Dear colleague,

For two vertical drive boards of height $L$ and gap $b$, each face releasing the heat flux $q$ into a still bath, the liquid leaves the gap warmer than the bath by the bulk rise

$$\Theta_0=\sqrt{\frac{48\,\mu qL}{\rho^2 c\,g\beta\,b^3}} .$$

Here $\mu$ is the viscosity, $\rho$ the density, $c$ the specific heat, $g$ gravity and $\beta$ the thermal expansion coefficient. "Bulk" means averaged over the section with the velocity as weight. Below I derive this law, its leading corrections and the places where other laws take over.

## Premises and conventions

The flow is steady and laminar, with $b\ll L$ and wide boards, so that nothing varies along the third direction. Density varies in the buoyancy force alone. Heat travels upward with the flow and crosses the gap by conduction with conductivity $k$; viscous heating is left out. The bath has one temperature, and $\theta$ is the local excess over it. I write $C=\rho c$ and $B=\rho g\beta$. The pressure $P$ is measured from the bath's hydrostatic pressure, so $P=0$ at both open ends. The mean velocity is $U$, and $\Theta$ is the bulk outlet rise in general. Until the section on inertia, the liquid's acceleration is left out; until the section on viscosity, $\mu$ is constant.

## Dimensional analysis

Since $b\ll L$, lengths across the gap and along the height can carry separate units. Without viscous heating, heat has its own unit, and without inertia, so has force. Per unit board width, the exponents are:

| Quantity | heat | force | temperature | time | gap length | height length |
|---|---|---|---|---|---|---|
| $q$ | 1 | 0 | 0 | −1 | 0 | −1 |
| $L$ | 0 | 0 | 0 | 0 | 0 | 1 |
| $b$ | 0 | 0 | 0 | 0 | 1 | 0 |
| $\mu$ | 0 | 1 | 0 | 1 | 1 | −2 |
| $C$ | 1 | 0 | −1 | 0 | −1 | −1 |
| $B$ | 0 | 1 | −1 | 0 | −1 | −1 |

The determinant of this table is nonzero, so these six quantities form one temperature, up to a numerical factor: $\sqrt{\mu qL/(CBb^3)}$. The factor $\sqrt{48}$ has to come from the flow.

Three further properties bring three groups. Conductivity brings $\varepsilon$, inertia brings the Prandtl number $\mathrm{Pr}$, and a viscosity that falls with temperature as $e^{-\gamma\theta}$ brings $\Gamma$:

$$\varepsilon=\frac{qb}{k\Theta_0},\qquad \mathrm{Pr}=\frac{\mu c}{k},\qquad \Gamma=\gamma\Theta_0 .$$

The ratio $r=\Theta/\Theta_0$ is then a function of $\varepsilon$, $\mathrm{Pr}$ and $\Gamma$.

## The factor 48 from a power balance

The heat balance gives a bulk temperature that grows linearly with height $z$:

$$\theta_b=\Theta\frac zL,\qquad \Theta=\frac{2qL}{CUb}.$$

The vertical force balance is $\mu\,\partial_x^2w=dP/dz-B\theta$, where $x$ runs across the gap and $w$ is the vertical velocity. Multiply by $w$ and integrate over the gap and the height. The pressure term vanishes, because the flow per width $Ub$ is the same at each height and $P$ is zero at both ends. What remains is

$$\mu\int_0^L\!\!\int(\partial_xw)^2\,dx\,dz=BUb\int_0^L\theta_b\,dz=\tfrac12BUbL\Theta .$$

Buoyant power equals viscous dissipation, and the bulk temperature is the one that enters.

Now split $w$ into the parabola $w_0$ of mean $U$ and a remainder $v$ that carries no net flow and vanishes at the faces. The cross term is $\int w_0'v'\,dx=-w_0''\int v\,dx=0$. Hence

$$\int(\partial_xw)^2dx=\frac{12U^2}{b}+\int(\partial_xv)^2dx .$$

With $v=0$ the power balance gives $\Theta=24\mu U/(Bb^2)$. Inserting $U=2qL/(Cb\Theta)$ yields $\Theta^2=48\mu qL/(BCb^3)$, which is the law above.

The split says more. Distortion of the profile adds a positive term, so $\Theta\ge\Theta_0$ for constant viscosity without inertia, whether or not the profile has developed. The excess is of second order in the distortion.

## Small $\varepsilon$: the profile is slightly distorted

The liquid near the faces is warmer than at mid-gap and is pushed up harder. Let $\eta=2x/b$ run from −1 to 1 and write $w=Uf(\eta)$. In developed flow $\theta=\Theta z/L+\varphi(\eta)$. Differentiating the force balance twice and using $k\,\partial_x^2\theta=Cw\Theta/L$ gives

$$f''''=-sf,\qquad s=\frac{BC\Theta b^4}{16\,\mu kL}=3\varepsilon r .$$

With $D=\int_{-1}^1f'^2d\eta$, the power balance reads $r^2=D/6$. The parabola $f_0=\tfrac32(1-\eta^2)$ has $D=6$.

For small $s$ put $f=f_0+sf_1$. Then $f_1''''=-f_0$, with $f_1(\pm1)=0$ and $\int f_1d\eta=0$, which gives

$$f_1'=\frac{39}{280}\eta-\frac{\eta^3}{4}+\frac{\eta^5}{40}.$$

Since the cross term vanishes, $D=6+s^2\int f_1'^2d\eta$ to second order, and

$$r\simeq1+\kappa\varepsilon^2,\qquad \kappa=\frac34\int_{-1}^{1}f_1'^2\,d\eta ,$$

with $\kappa=$ 0.00169.

The temperature profile that belongs to the parabola is

$$\varphi=\frac{qb}{k}\left(\frac{3\eta^2}{8}-\frac{\eta^4}{16}-\frac{39}{560}\right).$$

Its constant makes the bulk average of $\varphi$ zero. Two consequences follow. The face is warmer than the bulk by $17qb/(70k)$. At mid-gap, the developed profile would lie below bath temperature up to the height $z=39\varepsilon L/560$. Liquid that enters at bath temperature and is heated cannot do that, so the profile is still developing there. The height concerned scales as $\varepsilon L$ and the distortion as $\varepsilon$, so this entrance region changes $r$ at order $\varepsilon^3$ and leaves $\kappa$ as it is.

## Large $\varepsilon$: two separate wall layers

For large $\varepsilon$ the heat stays in a layer of thickness $\delta(z)\ll b$ at each face, and the core between the layers stays at bath temperature. At the distance $\xi\delta$ from the face I assume the temperature profile

$$\theta=\frac{q\delta}{2k}(1-\xi)^2,$$

which carries the flux $q$ at the face and joins the core smoothly. The shear due to pressure is smaller than that due to buoyancy by a factor of order $\delta/b$. To leading order the force balance in the layer is therefore $\mu\,\partial_x^2w=-B\theta$, with no shear at the layer's edge, and

$$w=u\left[1-(1-\xi)^4\right],\qquad u=\frac{Bq\delta^3}{24\mu k}.$$

The heat balance of one layer, $C\int w\theta\,dx=qz$, then gives

$$\delta^5=\frac{252\,\mu k^2z}{BCq}.$$

The layers drag the core along by viscosity. The core moves with $u$ at its edges, plus a parabola driven by pressure, so $U=u-(b^2/12\mu)\,dP/dz$. Since $P$ is zero at both ends, $U$ is the height average of $u$, which is 5/8 of its outlet value. Inserting this in $\Theta=2qL/(CUb)$ gives

$$r\simeq\frac85\left(\frac4{21}\right)^{3/5}\varepsilon^{1/5}.$$

Here $U$ does not depend on the gap, so the flow $Ub$ grows with $b$ and $\Theta\propto1/b$. Another profile shape, the same at each height, changes the numerical factor and leaves the exponents. The asymptote meets $r=1$ at

$$\varepsilon_c=\left(\frac58\right)^5\left(\frac{21}4\right)^3,$$

which is 13.8 for the assumed profile.

## Inertia

Liquid drawn from rest leaves with kinetic energy. For a parabolic outlet profile the outflow carries $\tfrac{54}{35}\cdot\tfrac12\rho U^2$ per volume. The flow also dissipates extra power while its profile forms at the inlet. I collect both in a constant loss coefficient $\zeta$, with an assumed value of 2.2. The power balance per volume flow becomes

$$\tfrac12BL\Theta=\frac{12\mu UL}{b^2}+\tfrac12\zeta\rho U^2 .$$

With $U\propto1/\Theta$ this reduces to

$$r^3=r+J,\qquad J=\frac{\zeta\,\varepsilon}{12\,\mathrm{Pr}} .$$

The limits are

$$r\simeq1+\frac J2-\frac{3J^2}{8}\quad(J\ll1),\qquad r\simeq J^{1/3}+\tfrac13J^{-1/3}\quad(J\gg1).$$

In the second limit viscosity drops out:

$$\Theta\simeq\left(\frac{4\zeta q^2L}{\rho^2c^2g\beta b^2}\right)^{1/3}.$$

The asymptotes meet at $J=1$, where the cubic gives $r=$ 1.32. As $\varepsilon$ grows, this crossover comes before the one to wall layers if $\mathrm{Pr}<\zeta\varepsilon_c/12$, which is 2.53 for the assumed $\zeta$.

## Viscosity that falls with temperature

Let $\mu$ now denote the viscosity at bath temperature, and let the local value be $\mu e^{-\gamma\theta}$. To first order in $\gamma$, the change of profile again costs nothing, so the parabola's dissipation can be weighted with the local viscosity. The weight is $\tfrac32\eta^2$ across the gap, and the average of $\varphi$ with that weight is $9qb/(70k)$. Adding the height average $\Theta_0/2$ gives

$$r\simeq1-\Gamma\left(\frac14+\frac{9\varepsilon}{140}\right).$$

Terms of order $\Gamma^2$ and $\Gamma\varepsilon^2$ are left out.

For large $\Gamma$, take $\Gamma\varepsilon\ll1$, so that viscosity varies with height but hardly across the gap. Averaging $e^{-\gamma\theta_b}$ over the height gives

$$r^3=\frac{1-e^{-\Gamma r}}{\Gamma},\qquad r\simeq\Gamma^{-1/3}\left(1-\tfrac13e^{-\Gamma^{2/3}}\right).$$

Then $\Theta\simeq(\Theta_0^2/\gamma)^{1/3}$, and the asymptotes meet at $\Gamma=1$.

## Small and large values of each parameter

The exponents of the four laws for $\Theta$ are:

| Regime | $q$ | $L$ | $b$ | $\mu$ | $k$ |
|---|---|---|---|---|---|
| Developed flow, all groups small | 1/2 | 1/2 | −3/2 | 1/2 | 0 |
| Wall layers, $\varepsilon\gg\varepsilon_c$ | 3/5 | 2/5 | −1 | 2/5 | −1/5 |
| Inertia, $J\gg1$ | 2/3 | 1/3 | −2/3 | 0 | 0 |
| Steep viscosity, $\Gamma\gg1$ | 1/3 | 1/3 | −1 | 1/3 | 0 |

The groups themselves scale as

$$\varepsilon\propto\frac{b^{5/2}}{k}\sqrt{\frac{qBC}{\mu L}},\qquad J\propto\frac{\varepsilon k}{\mu c},\qquad \Gamma\propto\gamma\sqrt{\frac{\mu qL}{BCb^3}} .$$

- **Flux.** As $q\to0$ all three groups vanish and the square-root law holds. Raising $q$ raises all three.
- **Gap.** A narrow gap leads to large $\Gamma$, a wide one to large $\varepsilon$ and $J$. If the gap at $\Gamma=1$ is well below those at $\varepsilon=\varepsilon_c$ and $J=1$, the developed law occupies the window between them.
- **Height and viscosity.** Large values lead to large $\Gamma$, small values to large $\varepsilon$ and $J$.
- **Conductivity.** A small $k$ leads to wall layers. A large $k$ removes the distortion and leaves $J$ unchanged, since $k$ cancels in $\varepsilon/\mathrm{Pr}$.
- **Buoyancy.** Raising $g\beta$ lowers $\Theta_0$ and $\Gamma$ and raises $\varepsilon$ and $J$.

## Numbers for drive boards in a model ester

Take boards of height 100 mm with a gap of 4 mm and 500 W/m² from each face, and $g=$ 9.81 m/s². The liquid is a model synthetic ester, and all its properties are assumed:

| Assumed property | Value |
|---|---|
| Density $\rho$ | 950 kg/m³ |
| Specific heat $c$ | 1900 J/(kg K) |
| Conductivity $k$ | 0.15 W/(m K) |
| Viscosity at bath temperature $\mu$ | 30 mPa s |
| Expansion coefficient $\beta$ | 7.5 × 10⁻⁴ 1/K |
| Viscosity slope $\gamma$ | 0.03 1/K |

The results below are the model's.

| Result | Value |
|---|---|
| Bulk outlet rise $\Theta_0$ | 9.44 K |
| Mean velocity | 1.47 mm/s |
| $\varepsilon$ | 1.41 |
| $\mathrm{Pr}$ | 380 |
| $J$ | 6.81 × 10⁻⁴ |
| $\Gamma$ | 0.283 |
| Viscosity correction, first order | −9.65 % |
| Distortion correction $\kappa\varepsilon^2$ | +0.338 % |
| Inertia correction $J/2$ | +0.0341 % |

The viscosity correction is the largest. The other two together are smaller than its square, which is the order already left out, so I keep the viscosity term alone. The corrected bulk rise is 8.53 K.

The face at the outlet is warmer than the bulk by a further 3.24 K, from $17qb/(70k)$ with constant viscosity. The developed profile cannot hold at mid-gap below a height of 9.83 mm.

Changing one parameter at a time, with the others fixed, gives $\Gamma=1$ and $\varepsilon=\varepsilon_c$ at these values:

| Parameter | $\Gamma=1$ | Setting | $\varepsilon=\varepsilon_c$ |
|---|---|---|---|
| $b$ (mm) | 1.73 | 4 | 9.96 |
| $q$ (W/m²) | 6230 | 500 | 4.78 × 10⁴ |
| $L$ (mm) | 1250 | 100 | 1.05 |
| $\mu$ (mPa s) | 374 | 30 | 0.314 |

The chosen gap lies inside the window. The height at $\varepsilon=\varepsilon_c$ is smaller than the gap, which breaks the premise $b\ll L$; that entry marks a direction of change and no usable law. The same holds for both entries of the $q$ row: at the first, $\Gamma\varepsilon$ exceeds 1, against the premise $\Gamma\varepsilon\ll1$ of the steep-viscosity law; at the second, $\Gamma$ exceeds 1, against the constant viscosity assumed for the wall layers. The condition $J=1$ would need a gap of 73.9 mm, beyond the crossover to wall layers, so widening the gap in this model ester leads to wall layers first.

One consequence concerns the choice of gap. With constant viscosity, $\Theta=\Theta_0$ and a profile developed at the outlet, the face there is warmer than the bath by $\Theta_0+17qb/(70k)$. Because $\Theta_0\propto b^{-3/2}$, this sum has its minimum at $\varepsilon=105/17$, which is smaller than $\varepsilon_c$. For the model ester the minimum lies at a gap of 7.22 mm. At that gap the developed profile cannot hold at mid-gap over the lowest 43 % of the height, so the minimum rests on the premise that the profile develops above it.

The minimum of $\Theta_0+17qb/(70k)$ comes from two opposing terms, plotted here with their sum against the gap for the model ester, with the height fixed at 100 mm, the flux at 500 W/m² and the viscosity at its bath value. Widening the gap lowers the bulk rise but raises the excess of the face over the bulk. The sum falls from 12.7 K at the chosen gap of 4 mm to 9.74 K at the minimum, and rises only slowly beyond it.

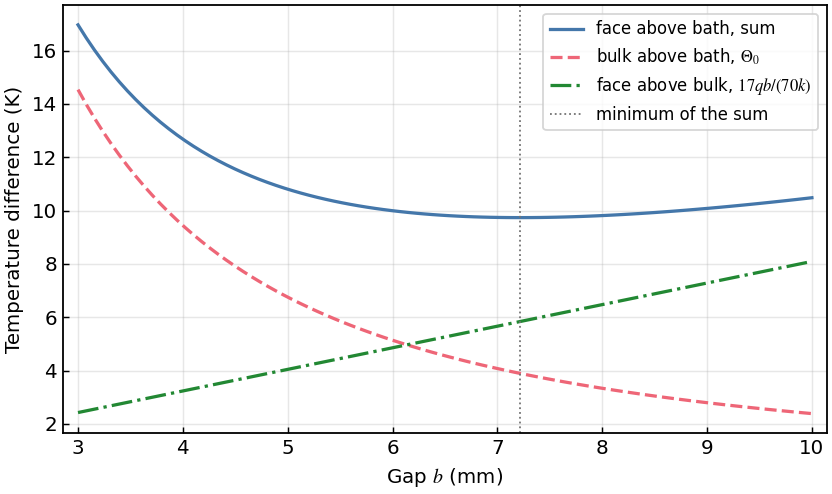

